## Appendix: The assumption of zero layer bias

**Premises.** Holes of one valley in a twisted MoTe$_2$ homobilayer are described by the continuum model

$$H=\frac{p^2}{2m^*}+V(\mathbf r)+\boldsymbol\Delta(\mathbf r)\cdot\boldsymbol\sigma ,$$

where $\boldsymbol\sigma$ acts on the layer and energies are hole energies. The tunnelling is $T=\Delta_x+i\Delta_y=w\sum_{j=0}^{2}e^{i\mathbf q_j\cdot\mathbf r}$, with $\mathbf q_j$ of length $4\pi/3a_M$ at angles $2\pi j/3$. The layer potential is

$$\Delta_z=Zs(\mathbf r)+U,\qquad s=\frac{2}{3\sqrt3}\sum_j\sin[(\mathbf q_{j+1}-\mathbf q_j)\cdot\mathbf r],$$

with cyclic $j$ and $w,Z>0$. The displacement field sets the layer energy difference $2U$; take $U\ge0$.

In the adiabatic limit holes stay in the lower layer state, of energy $-|\boldsymbol\Delta|$. With $\mathbf n=\boldsymbol\Delta/|\boldsymbol\Delta|$ they feel a field of magnitude $(h/e)|b|$, where

$$b=\frac{\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)}{4\pi}.$$

Projecting $p^2/2m^*$ onto the layer state also gives a geometric potential $D$, so the scalar potential is $V-|\boldsymbol\Delta|+D$ with

$$D=\frac{\hbar^2}{8m^*}\left[(\partial_x\mathbf n)^2+(\partial_y\mathbf n)^2\right].$$

The other valley has $T\to T^*$, which reverses $b$.

**Where the assumption enters.** $T$ vanishes at two corners per cell, $\mathbf R_\nu$ with $\nu=\pm1$. There $s=\nu$, and nearby $T\propto x+i\nu y$. With $\varphi=\arg T$,

$$4\pi b=\partial_x[(1-n_z)\partial_y\varphi]-\partial_y[(1-n_z)\partial_x\varphi].$$

The bracketed functions are periodic, so the cell integral of $b$ comes from points where $n_z=-1$. At $U=0$ this is $\mathbf R_-$, whose vorticity $-1$ gives one flux quantum. Hence the mean field is $h/(eA_M)$, with $A_M=\sqrt3a_M^2/2$, and $\hbar\omega_c=2\pi\hbar^2/(m^*A_M)$. If the periodic variations leave the gap above the lowest Landau level open, that band has $C=\pm1$, with opposite signs in the two valleys.

**First correction.** The bias changes $n_z$ but not $\varphi$, and $\partial n_z/\partial U=|T|^2/|\boldsymbol\Delta|^3$. With $\mathbf j=\mathrm{Im}(T^*\nabla T)=|T|^2\nabla\varphi$,

$$\delta b=\frac{U}{4\pi}\left[\partial_y\frac{j_x}{|\boldsymbol\Delta|^3}-\partial_x\frac{j_y}{|\boldsymbol\Delta|^3}\right]_{U=0}.$$

This is a curl of a periodic vector, so its cell average is zero: the bias redistributes the field without changing its mean. At the corners, for $U<Z$,

$$b(\mathbf R_\nu)=\frac{\pi w^2}{a_M^2Z^2}\left(1+\frac{\nu U}{Z}\right)^{-2},\qquad \frac{\delta b}{b}=-\frac{2\nu U}{Z}.$$

The scalar potential also shifts, to first order by $U\left[-n_z+\partial D/\partial U\right]_{U=0}$, where the first term is the shift of the layer energy $-|\boldsymbol\Delta|$.

**Size.** Assumed model parameters are $a_M=10$ nm, $m^*=0.6\,m_e$, $w=20$ meV and $Z=80$ meV; the chosen bias is $U=2$ meV.

| Quantity | Value |
|---|---|
| Mean field | 47.8 T |
| Root-mean-square field change, first order | 8.64 T |
| The same from the full $b(U)-b(0)$ | 8.63 T |
| Field at either corner, $U=0$ | 8.12 T |
| Relative increase at $\mathbf R_-$, first order | 5 % |
| Relative increase at $\mathbf R_-$, full | 5.19 % |
| Difference in $-\lvert\boldsymbol\Delta\rvert$ added between corners, $2U$ | 4 meV |
| $\hbar\omega_c$ | 9.21 meV |

**Unwinding.** For $U<Z$, $\mathbf R_-$ keeps $n_z=-1$ and the flux stays at one quantum per cell. At $U=Z$, a layer energy difference of 160 meV in this model, $|\boldsymbol\Delta|$ vanishes at $\mathbf R_-$ and the adiabatic reduction breaks down there. For $U>Z$ no point has $n_z=-1$, so the net flux is zero and the mean field that defined the Landau-like band is gone.

The plot below shows the local field $(h/e)b$ on the straight line between neighbouring corners $\mathbf R_+$ and $\mathbf R_-$, for four biases at fixed $a_M=10$ nm, $w=20$ meV and $Z=80$ meV. The field is concentrated in a peak between the corners, which a bias of 2 meV barely moves and $U=Z/2$ pushes clearly towards $\mathbf R_-$. At $U=100$ meV, beyond the unwinding, this peak is gone and the field at $\mathbf R_-$ has the opposite sign.

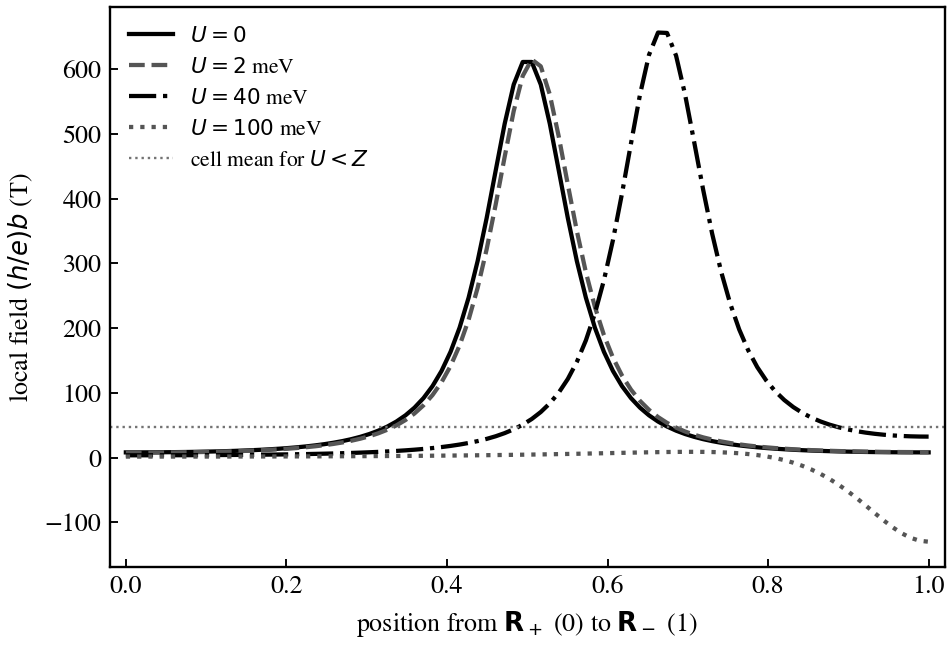

